# Choosing a charge state for a calcium 4f orbital

You need a 4f orbital for calcium from a spherical LDA calculation. It must be bound, with at most 1% of its density beyond 40 bohr, and as few electrons as possible may be removed. The candidates are Ca, Ca⁺ and Ca²⁺. The curves model each as a bare charge $Q$ plus the centrifugal term for $l=3$; the black dots are the LDA levels of the atom and ions themselves.

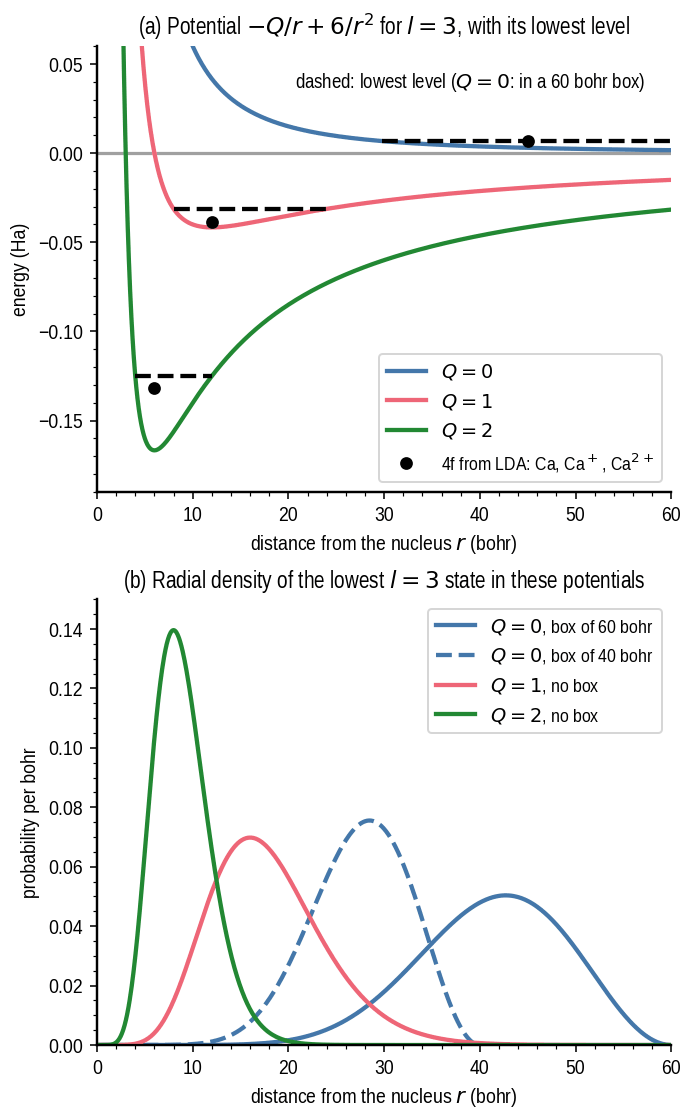

**Rule out the neutral atom.** In (b), divide the position of each blue peak by its box radius. The two quotients agree: the wave takes its size from the wall. Its energy therefore scales as $1/R^2$ with box radius $R$ and sinks towards zero, never below, as the box grows. In (a), the black dot above zero sits on the dashed level for $Q=0$: LDA calcium behaves almost the same way.

**See what one charge changes.** Follow the salmon curve in (a) to where it crosses zero. Beyond that radius attraction outweighs the centrifugal term, however weak both become. Spreading a wave over a size $R$ costs kinetic and centrifugal energy of order $1/R^2$, but the attraction gains $Q/R$. At large enough $R$ the gain wins, so any positive $Q$ binds a 4f state.

**Check the size.** For $Q=1$ the density is proportional to $r^8e^{-r/2}$. At 40 bohr it is $6.5\times10^{-4}$ per bohr and falls at a relative rate of $\tfrac12-\tfrac8{40}=0.3$ per bohr. The part outside is thus about $6.5\times10^{-4}/0.3\approx0.002$.

**Choice: Ca⁺.** About 0.2% lies outside, a margin of five on the size limit. The model level is bound by 0.031 Ha, and the LDA dot lies deeper still. Ca²⁺ would be more compact, but costs a second electron.

The missing neutral state belongs to LDA, not to nature. In a real calcium atom, an electron excited to 4f sees a distant Ca⁺ core, and its $-1/r$ attraction binds it.